## Two electrons on a $D$-sphere: a quasi-exact singlet ground state

Two electrons are confined to a sphere of radius $R$ in $(D+1)$-dimensional Euclidean space. The sphere itself has the dimension $D$, an integer with $D\ge 2$. The electrons repel each other along the chord that joins them, whose length is

$$u\equiv r_{12}=|\mathbf r_1-\mathbf r_2|=2R\sin\frac{\theta}{2},\qquad 0\le u\le 2R,$$

where $\theta$ is the angle between $\mathbf r_1$ and $\mathbf r_2$ seen from the centre. We use Hartree atomic units, with lengths in bohr and energies in hartree. The nonrelativistic Hamiltonian is

$$\hat H=\hat T+\frac1u,\qquad \hat T=-\frac12\left(\nabla_1^2+\nabla_2^2\right), \tag{1}$$

where $\nabla_i^2$ is the Laplace–Beltrami operator of the sphere for electron $i$. The interaction is $1/u$ for every $D$, and there is no external potential or background charge. This system is called $D$-spherium, and the 3-sphere is called the glome.

A spatial wave function is admissible if the function and its gradient are square integrable. In a singlet state the spin function is antisymmetric, so the spatial function is symmetric under exchange of the electrons. A function of $u$ has this symmetry, and it is also unchanged when both electrons are rotated together.

### Problem 1. The distribution of the distance

Let the two electrons be distributed uniformly and independently over the sphere. Find the probability density $w(u)$ of their distance and its moments $m_k=\int_0^{2R}u^k\,w(u)\,du$.

**Solution.** Put electron 1 at the pole. The points at polar angle $\theta$ form a $(D-1)$-sphere of radius $R\sin\theta$, so the probability of finding electron 2 in $d\theta$ is proportional to $\sin^{D-1}\theta\,d\theta$. With $x=u/2R=\sin(\theta/2)$ we have $\sin\theta=2x\sqrt{1-x^2}$ and $d\theta=2\,dx/\sqrt{1-x^2}$, and therefore

$$\sin^{D-1}\theta\,d\theta=2^D x^{D-1}(1-x^2)^{D/2-1}\,dx .$$

The substitution $t=x^2$ turns the integrals over this weight into Euler beta functions, $B(a,b)=\Gamma(a)\Gamma(b)/\Gamma(a+b)$:

$$\int_0^1 x^{D-1+k}(1-x^2)^{D/2-1}\,dx=\frac12 B\!\left(\frac{D+k}{2},\frac D2\right),\qquad k>-D .$$

The case $k=0$ fixes the normalisation, and we obtain

$$w(u)=\frac{x^{D-1}(1-x^2)^{D/2-1}}{R\,B(D/2,D/2)},\qquad m_k=(2R)^k\,\frac{B\big((D+k)/2,\,D/2\big)}{B(D/2,D/2)}. \tag{2}$$

Since $B(a+1,b)=B(a,b)\,a/(a+b)$, the moments obey

$$m_{k+2}=4R^2\,\frac{D+k}{2D+k}\,m_k . \tag{3}$$

In particular $m_0=1$ gives $m_2=2R^2$ in every dimension. The mean repulsion $m_{-1}$ is finite because $D\ge2$.

For functions of $u$ we shall use the scalar product $\langle f|g\rangle=\int_0^{2R}w\,f^*g\,du$. It equals the integral of $f^*g$ over the positions of both electrons, divided by the square of the volume of the sphere.

### Problem 2. Reduction to one variable

Show that $\hat H$ maps a function $\psi(u)$ to a function of $u$, and derive the ordinary differential equation for such eigenfunctions. Express the kinetic energy as an integral over $u$.

**Solution.** Hold electron 1 fixed and use it as the pole for electron 2. For a function of the polar angle alone,

$$\nabla_2^2\psi=\frac1{R^2}\left(\frac{d^2\psi}{d\theta^2}+(D-1)\cot\theta\,\frac{d\psi}{d\theta}\right).$$

Exchanging the roles of the electrons gives the same expression for $\nabla_1^2\psi$. The two equal terms cancel the factor $1/2$ in (1):

$$\hat T\psi=-\frac1{R^2}\left(\frac{d^2\psi}{d\theta^2}+(D-1)\cot\theta\,\frac{d\psi}{d\theta}\right). \tag{4}$$

Define $p(u)=1-u^2/4R^2=\cos^2(\theta/2)$. From $du/d\theta=R\cos(\theta/2)$ and $\cos\theta=1-u^2/2R^2$ follow

$$\left(\frac{du}{d\theta}\right)^2=R^2p,\qquad \frac{d^2u}{d\theta^2}=-\frac u4,\qquad \cot\theta\,\frac{du}{d\theta}=\frac{R^2}{u}-\frac u2 .$$

With primes for derivatives with respect to $u$, the chain rule gives

$$\hat T\psi=-p\,\psi''+\left[\frac{u}{4R^2}-\frac{D-1}{u}+\frac{(D-1)u}{2R^2}\right]\psi' .$$

Collecting the terms proportional to $u$, we find that the Schrödinger equation is

$$-\left(1-\frac{u^2}{4R^2}\right)\psi''+\left[\frac{(2D-1)u}{4R^2}-\frac{D-1}{u}\right]\psi'+\frac{\psi}{u}=E\psi . \tag{5}$$

By (2), the product $wp$ is proportional to $u^{D-1}p^{D/2}$, so that $(wp)'/w=(D-1)/u-(2D-1)u/4R^2$. The kinetic operator can therefore be written as

$$\hat T\psi=-\frac1w\,(wp\,\psi')' .$$

Because $wp$ vanishes at $u=0$ and at $u=2R$, integration by parts leaves no boundary terms, and $\hat T$ is symmetric on polynomials in $u$.

The kinetic energy density is $\frac12(|\nabla_1\psi|^2+|\nabla_2\psi|^2)=|d\psi/d\theta|^2/R^2=p\,|\psi'|^2$. Its integral is

$$\langle\psi|\hat T|\psi\rangle=\int_0^{2R}w\,p\,|\psi'|^2\,du . \tag{6}$$

### Problem 3. The cusp condition

(a) Show that an admissible solution of (5) does not vanish at $u=0$ unless it vanishes identically, and find its logarithmic derivative there.

(b) Apply $\hat H$ to the function $1+su$ with $s\ge0$, and find the slope $s$ for which the local energy $\hat H\psi/\psi$ is bounded.

**Solution.** (a) The point $u=0$ is a regular singular point of (5). Acting on a power, the kinetic operator gives

$$\hat T u^k=-k(k+D-2)\,u^{k-2}+\frac{k(k+2D-2)}{4R^2}\,u^k . \tag{7}$$

If a solution begins as $u^\sigma$, the most singular term in (5) is the one in $u^{\sigma-2}$, and its coefficient must vanish: $\sigma(\sigma+D-2)=0$. The exponents are $0$ and $2-D$.

By the theorem of Frobenius, one solution is a power series with a nonzero constant term. A second, independent solution begins as $u^{2-D}$ for $D>2$ and as $\ln u$ for $D=2$. In both cases its derivative is proportional to $u^{1-D}$ at small $u$. The integrand of (6) then behaves as $u^{D-1}u^{2-2D}=u^{1-D}$, which is not integrable at $u=0$ for $D\ge2$. An admissible solution thus contains no part of the second solution, and near $u=0$ it has the form

$$\psi=c_0+c_1u+c_2u^2+\cdots,\qquad c_0\neq0 .$$

Two terms of (5) now diverge as $1/u$. The repulsion contributes $c_0/u$, and by (7) the kinetic energy contributes $-(D-1)c_1/u$. The right-hand side is finite, so they must cancel:

$$\frac{\psi'(0)}{\psi(0)}=\frac1{D-1}\equiv\gamma . \tag{8}$$

This condition contains neither $R$ nor $E$. For $D=3$ it is Kato's electron–electron cusp condition for a singlet pair, $\psi'(0)=\psi(0)/2$. When one electron passes through the other along a great circle, $u$ is, to first order, the absolute value of the displacement. The nonzero slope in (8) therefore makes a kink in the wave function.

(b) Equation (7) with $k=0$ and $k=1$ gives

$$\hat H(1+su)=\frac{1-(D-1)s}{u}+s+\frac{(2D-1)s}{4R^2}\,u . \tag{9}$$

The local energy is bounded if and only if the first term vanishes, which means $s=\gamma$. With that slope,

$$\frac{\hat H(1+\gamma u)}{1+\gamma u}=\gamma\,\frac{1+(2D-1)u/4R^2}{1+\gamma u}. \tag{10}$$

The cusp condition thus removes the Coulomb singularity from the local energy at every radius. For an eigenfunction the local energy must in addition be independent of $u$.

### Problem 4. A series that terminates

Derive the recurrence for the coefficients $c_k$ and the conditions under which the series is a polynomial of degree $M$. Find the polynomial solution of lowest degree, with its radius and its energy.

**Solution.** Insert $\psi=\sum_k c_ku^k$ into (5) and use (7). The power $u^k$ receives kinetic contributions from $c_{k+2}$ and $c_k$, and a contribution from $c_{k+1}$ through the repulsion. Equating coefficients gives

$$(k+2)(k+D)\,c_{k+2}=c_{k+1}+\left[\frac{k(k+2D-2)}{4R^2}-E\right]c_k . \tag{11}$$

With $c_{-1}=0$, the case $k=-1$ reproduces the cusp condition. Choosing $c_0=1$, we have

$$c_1=\gamma,\qquad c_2=\frac{\gamma-E}{2D}.$$

A polynomial of degree $M$ has $c_M\ne0$ and $c_{M+1}=c_{M+2}=0$. Equation (11) at $k=M$ then requires the bracket to vanish, so the conditions are

$$c_{M+1}=0,\qquad E=\frac{M(M+2D-2)}{4R^2}. \tag{12}$$

They are also sufficient. Together they give $c_{M+2}=0$, and once two successive coefficients vanish, (11) makes all later ones vanish. At given $D$, (12) is a pair of equations for $E$ and $R$, so termination constrains the radius as well as the energy.

Degree $M=0$ is impossible, since $c_1=\gamma\neq0$. For $M=1$ the first condition is $c_2=0$, or $E=\gamma$, and the second is $E=(2D-1)/4R^2$. The solution of lowest degree is therefore

$$\boxed{\;\psi=1+\frac{r_{12}}{D-1},\qquad R^2=\frac{(2D-1)(D-1)}{4},\qquad E=\frac1{D-1}\;} \tag{13}$$

Equation (10) confirms this result: at the radius (13) we have $(2D-1)/4R^2=\gamma$, the numerator of the fraction equals its denominator, and the local energy is $\gamma$ for all $u$. In (9), each of the three powers of $u$ fixes one quantity. The term in $1/u$ fixes the slope, the constant term fixes the energy, and the linear term fixes the radius.

For $D=2$, (13) gives $\psi=1+r_{12}$ with $E=1$ at $R=\sqrt3/2$. For $D=3$ it gives $\psi=1+r_{12}/2$ with $E=1/2$ at $R=\sqrt{10}/2$. The solution is called quasi-exact because it satisfies the Schrödinger equation without approximation at one particular radius for each $D$. At any other radius the local energy (10) varies with $u$, and $1+\gamma u$ is not an eigenfunction.

### Problem 5. Proof that it is the ground state

Show that at the radius (13) no admissible function of the two positions, whether or not it is a function of $u$ alone, has an energy below $\gamma$. Show also that the ground state is a nondegenerate singlet.

**Solution.** Write $\nabla=(\nabla_1,\nabla_2)$ for the gradient with respect to both positions, and $d\tau$ for the volume element of both spheres. The chord is a smooth function of the positions wherever $\mathbf r_1\ne\mathbf r_2$, including the antipodal configurations $u=2R$. The function $\psi=1+\gamma u$ lies between $1$ and $1+2\gamma R$, and $|\nabla\psi|^2=2\gamma^2p$ is bounded. Hence $\psi$ is admissible and has no zeros.

Take any smooth function $\Phi(\mathbf r_1,\mathbf r_2)$ and write it as $\Phi=\psi g$, which defines a bounded function $g$. The product rule gives

$$|\nabla\Phi|^2=\psi^2|\nabla g|^2+\nabla\psi\cdot\nabla\big(\psi|g|^2\big).$$

Integrate this identity over the region $u>\rho$, and integrate the last term by parts. The boundary term is the integral of a bounded function over the surface $u=\rho$. The area of that surface is of order $\rho^{D-1}$, so the boundary term vanishes as $\rho\to0$. In the remaining volume term we use the Schrödinger equation in the form $-\frac12\nabla^2\psi=(\gamma-1/u)\psi$:

$$\frac12\int\nabla\psi\cdot\nabla\big(\psi|g|^2\big)\,d\tau=\int\left(\gamma-\frac1u\right)|\Phi|^2\,d\tau .$$

It follows that

$$\int\left[\frac12|\nabla\Phi|^2+\left(\frac1u-\gamma\right)|\Phi|^2\right]d\tau=\frac12\int\psi^2\,|\nabla g|^2\,d\tau\;\ge\;0 . \tag{14}$$

Since $\psi$, $1/\psi$ and $\nabla\psi$ are bounded, this identity bounds the potential energy by a multiple of $\int(|\Phi|^2+|\nabla\Phi|^2)\,d\tau$. Smooth functions are dense among the admissible ones in the norm defined by that integral, so (14) extends by continuity to every admissible $\Phi$.

The left-hand side of (14) is the expectation value of $\hat H-\gamma$, multiplied by the squared norm of $\Phi$. No admissible function therefore has an energy below $\gamma$. Equality requires $\nabla g=0$, and because the configuration space is connected, $g$ is then a constant. Thus $\psi$ is the nondegenerate spatial ground state. It is symmetric under exchange, so the Pauli principle pairs it with the singlet spin function.

### Problem 6. Kinetic, repulsion and correlation energies

At the radius (13), find the restricted Hartree–Fock energy $E_{\rm HF}$ for a doubly occupied constant orbital. Express through $E_{\rm HF}$ and $\gamma$ the squared norm $N=\langle\psi|\psi\rangle$ and the mean kinetic and repulsion energies of the ground state.

**Solution.** The Coulomb potential of one uniformly distributed electron has the same value, $m_{-1}$, at every point of the sphere. The constant orbital is an eigenfunction of the kinetic operator, with eigenvalue zero, and of this constant potential. It therefore solves the restricted Hartree–Fock equation. The two-electron function built from it is a constant, whose energy is

$$E_{\rm HF}=m_{-1}=\frac1{2R}\,\frac{B\big((D-1)/2,\,D/2\big)}{B(D/2,D/2)}. \tag{15}$$

We define the correlation energy relative to this solution, $E_c=E-E_{\rm HF}$. It is negative by Problem 5, because a constant is not proportional to $\psi$.

At the radius (13), the recurrence (3) gives

$$m_1=4R^2\,\frac{D-1}{2D-1}\,m_{-1}=\frac{E_{\rm HF}}{\gamma^2},\qquad \gamma^2m_2=\frac{2D-1}{2(D-1)}=1+\frac\gamma2 .$$

Expanding $\psi^2=1+2\gamma u+\gamma^2u^2$, we find

$$N=1+2\gamma m_1+\gamma^2m_2=2+\frac\gamma2+\frac{2E_{\rm HF}}{\gamma}. \tag{16}$$

The kinetic energy follows from (6) with $\psi'=\gamma$ and $\int_0^{2R} wp\,du=1-m_2/4R^2=1/2$. The repulsion follows from $\langle\psi|u^{-1}|\psi\rangle=m_{-1}+2\gamma+\gamma^2m_1$. After division by $N$,

$$\langle T\rangle=\frac{\gamma^2}{2N},\qquad \langle V\rangle=\frac{2(E_{\rm HF}+\gamma)}{N}. \tag{17}$$

Their sum is $(\gamma^2/2+2\gamma+2E_{\rm HF})/N$. By (16) the numerator equals $\gamma N$, so the expectation values reproduce $E=\gamma$.

For $D=2$, (15) reduces to $E_{\rm HF}=1/R=2/\sqrt3$, and the correlation energy is −0.1547 hartree.

### Problem 7. The glome at $R=\sqrt{10}/2$

For two electrons on the glome of radius $\sqrt{10}/2$ bohr:

(a) give the normalised ground state and verify its energy by substitution;

(b) evaluate the kinetic, repulsion and correlation energies;

(c) find how correlation changes the distribution of the distance.

**Solution.** (a) For $D=3$ we have $\gamma=1/2$, and (13) requires $R^2=5/2$, which is the given radius. It equals 1.581 bohr, or 0.8367 Å. Equation (5) becomes

$$-\left(1-\frac{u^2}{10}\right)\psi''+\left(\frac u2-\frac2u\right)\psi'+\frac\psi u=E\psi .$$

For $\psi=1+u/2$ the left-hand side is

$$\left(\frac u4-\frac1u\right)+\left(\frac1u+\frac12\right)=\frac12\left(1+\frac u2\right).$$

The ground-state energy is therefore $1/2$ hartree, or 13.61 eV.

With $B(3/2,3/2)=\pi/8$ and $B(1,3/2)=2/3$, equations (15) and (16) give

$$E_{\rm HF}=\frac{8}{3\pi R},\qquad N=\frac94+4E_{\rm HF},$$

so that $N$ = 4.3974. The volume of the glome is $2\pi^2R^3$, and the spatial function normalised over both positions is

$$\Psi(\mathbf r_1,\mathbf r_2)=\frac{1+r_{12}/2}{2\pi^2R^3\sqrt N}. \tag{18}$$

(b) Equations (15) and (17) give the following energies.

| Quantity | Formula | Value (hartree) |
|---|---|---|
| Kinetic energy | $1/(8N)$ | 0.02843 |
| Repulsion energy | $(2E_{\rm HF}+1)/N$ | 0.47157 |
| Total energy | $1/2$ | 0.50000 |
| Hartree–Fock energy | $8/(3\pi R)$ | 0.53684 |
| Correlation energy | $1/2-8/(3\pi R)$ | -0.03684 |

The Hartree–Fock energy consists of repulsion alone. Correlation lowers the repulsion by 0.0653 hartree at a cost of 0.0284 hartree in kinetic energy. The net lowering is 1.00 eV.

(c) The state (18) is invariant under joint rotations, so its one-electron density is uniform, like that of the Hartree–Fock state. The two states differ in the distribution of the distance. For the Hartree–Fock state it is $w(u)$, and for the ground state it is $P(u)$, where

$$w(u)=\frac{2u^2}{\pi R^3}\sqrt{1-\frac{u^2}{4R^2}},\qquad P(u)=w(u)\,\frac{(1+u/2)^2}{N}.$$

The ratio $P/w$ rises monotonically from $1/N$ = 0.227 at contact to $(1+R)^2/N$ = 1.52 for antipodal electrons. The Coulomb hole, defined as $P-w$, therefore changes sign once. It does so at

$$u_*=2\left(\sqrt N-1\right),$$

which is 2.194 bohr. The probability moved from distances below $u_*$ to distances above it is $\int_0^{u_*}(w-P)\,du$ = 0.119.

The mean distance needs the moments $m_1=4E_{\rm HF}$, $m_2=5$ and, from (3), $m_3=\frac{40}{7}m_1$:

$$\langle u\rangle=\frac{m_1+m_2+m_3/4}{N}=\frac{5+\frac{68}{7}E_{\rm HF}}{N}.$$

This is 2.323 bohr, compared with $m_1$ = 2.147 bohr in the Hartree–Fock state.

### Problem 8. The same state in an orbital basis

On the glome, the functions

$$U_l=\frac{\sin n\theta}{\sin\theta},\qquad n=l+1,\qquad l=0,1,2,\dots,$$

are polynomials of degree $l$ in $\cos\theta$. By the addition theorem, $U_l$ is a sum of products of hyperspherical harmonics of degree $l$, one factor for each electron. Thus $U_0,\dots,U_L$ can be built from orbitals with angular momentum up to $L$.

(a) Expand the ground state $\psi=1+u/2$ at $R=\sqrt{10}/2$ as $\sum_l a_lU_l$.

(b) Examine the truncated sum $\psi_L=\sum_{l\le L}a_lU_l$ at contact, and find the leading error of its mean energy $E_L$ for large $L$.

(c) Compare $E_L$ with the configuration-interaction energy $E_L^{\rm CI}$, defined as the lowest eigenvalue of $\hat H$ in the space spanned by $U_0,\dots,U_L$.

**Solution.** (a) For $D=3$ the weight is $w\,du=(2/\pi)\sin^2\theta\,d\theta$. The $U_l$ are orthonormal and complete among functions of $u$, because the functions $\sqrt{2/\pi}\,\sin n\theta$ are orthonormal and complete on $0<\theta<\pi$. Equation (4) can be written as

$$\hat Tf=-\frac{1}{R^2\sin\theta}\left(\frac{d^2}{d\theta^2}+1\right)(f\sin\theta),$$

which shows that $\hat TU_l=(n^2-1)U_l/R^2$.

For the repulsion we use the telescoping sum

$$\frac{\sin n\theta\,\sin n'\theta}{\sin(\theta/2)}=\sum_{j=|l-l'|}^{l+l'+1}\sin\left(j+\tfrac12\right)\theta ,$$

where $n'=l'+1$. It follows from $2\sin(\theta/2)\sin(j+\frac12)\theta=\cos j\theta-\cos(j+1)\theta$. The term with index $j$ integrates to $2/(2j+1)$ over $0<\theta<\pi$, so

$$\langle U_l|\hat H|U_{l'}\rangle=\frac{l(l+2)}{R^2}\,\delta_{ll'}+\frac{2}{\pi R}\sum_{j=|l-l'|}^{l+l'+1}\frac1{2j+1}. \tag{19}$$

Since $U_0=1$, the repulsion term with $l'=0$ gives the expansion coefficients of $1/u$:

$$\langle U_l|u^{-1}\rangle=\frac{8n}{\pi R\,(4n^2-1)} .$$

Equation (7) with $k=1$ reads $\hat Tu=5u/4R^2-2/u$. Project it on $U_l$ and use the symmetry of $\hat T$:

$$\frac{4n^2-9}{4R^2}\,\langle U_l|u\rangle=-2\,\langle U_l|u^{-1}\rangle .$$

The coefficients of $\psi=1+u/2$ are therefore

$$a_l=\delta_{l0}-\frac{32R\,n}{\pi(4n^2-1)(4n^2-9)}. \tag{20}$$

The Hartree–Fock configuration has the weight $a_0^2/N$ = 0.9779. Every coefficient with $l\ge1$ is negative, and $a_l\simeq-2R/\pi n^3$ for large $l$. The function that is linear in $u$ thus contains all orbital angular momenta.

(b) The truncated sum is a polynomial in $\cos\theta=1-u^2/2R^2$. It is even in $u$ and has zero slope at $u=0$. Since $|U_l|\le n$, the full series converges uniformly, and with $U_l=n$ at contact we obtain

$$\psi_L(0)=1+\sum_{l>L}n\,|a_l|\simeq1+\frac{2R}{\pi(L+3/2)} .$$

In the last step the sum over $n\ge L+2$ has been replaced, for large $L$, by the integral from $L+3/2$. A positive value with zero slope violates the cusp condition (8) at every finite $L$.

The wave function $\psi=1+u/2$ and four of its truncated sums $\psi_L$ are plotted at short distances $u$ for the glome with $R$ = 1.581 bohr. The exact state is a straight line, whereas each truncated sum starts above it with a horizontal tangent and approaches it only farther out. The rounded region narrows as $L$ grows, but the contact value falls slowly and is still 1.058 instead of 1 for the longest sum shown.

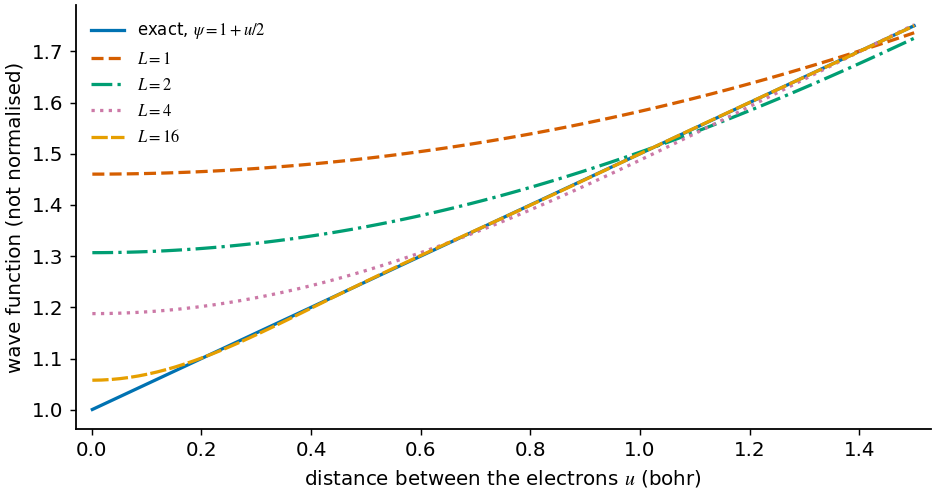

Let $\eta=\psi-\psi_L$ be the omitted part. Because $(\hat H-E)\psi=0$,

$$E_L-E=\frac{\langle\eta|\hat H-E|\eta\rangle}{\langle\psi_L|\psi_L\rangle}.$$

The kinetic contribution to the numerator is

$$\langle\eta|\hat T|\eta\rangle=\sum_{l>L}\frac{n^2-1}{R^2}\,a_l^2=\frac{4}{3\pi^2(L+3/2)^3}+O(L^{-5}),$$

since the terms of the sum are $4/\pi^2n^4+O(n^{-6})$. The squared norm $\langle\eta|\eta\rangle=\sum_{l>L}a_l^2$ is of order $L^{-5}$, so the denominator is $N+O(L^{-5})$.

To bound the repulsion, put $y=\eta\sin\theta$, which vanishes at $\theta=0$. Hardy's inequality then gives $\int_0^\pi(y/\theta)^2d\theta\le4\int_0^\pi(dy/d\theta)^2d\theta$. Together with $u\ge2R\theta/\pi$, this yields

$$\langle\eta|u^{-2}|\eta\rangle\le\frac{\pi^2}{R^2}\sum_{l>L}n^2a_l^2=O(L^{-3}).$$

By the Cauchy–Schwarz inequality, $\langle\eta|u^{-1}|\eta\rangle$ is at most the geometric mean of $\langle\eta|\eta\rangle$ and $\langle\eta|u^{-2}|\eta\rangle$, so it is $O(L^{-4})$. The kinetic term leads, and

$$E_L-E=\frac{4}{3\pi^2N\,(L+3/2)^3}+O(L^{-4}). \tag{21}$$

The prefactor $4/(3\pi^2N)$ is 0.03072 hartree.

(c) The function $\psi_L$ lies in the space spanned by $U_0,\dots,U_L$. The variational principle and Problem 5 therefore give $E\le E_L^{\rm CI}\le E_L$, and by (21) both energies converge to $1/2$. For $L=0$ both equal $E_{\rm HF}$. For larger $L$ we obtain $E_L$ as the Rayleigh quotient of the matrix (19) with the coefficients (20), and $E_L^{\rm CI}$ by diagonalising that matrix. The table gives the errors in millihartree.

| $L$ | $E_L-E$ | $E_L^{\rm CI}-E$ | Leading term of (21) |
|---|---|---|---|
| 1 | 3.327 | 3.227 | 1.966 |
| 2 | 0.9837 | 0.9665 | 0.7165 |
| 4 | 0.2197 | 0.2180 | 0.1847 |
| 8 | 0.03924 | 0.03911 | 0.03583 |
| 16 | 0.006004 | 0.005997 | 0.005732 |

At $L=16$ the error of $E_L$ is 1.05 times the leading term of (21). The contact value, whose error falls as $1/L$, is then $\psi_L(0)$ = 1.058 instead of 1. The 17 functions $U_0,\dots,U_{16}$ leave a configuration-interaction error of 6.00 microhartree. The two functions $1$ and $r_{12}$, combined in the ratio that the cusp condition prescribes, give the ground state of the glome at $R=\sqrt{10}/2$ and its energy of $1/2$ hartree with no error.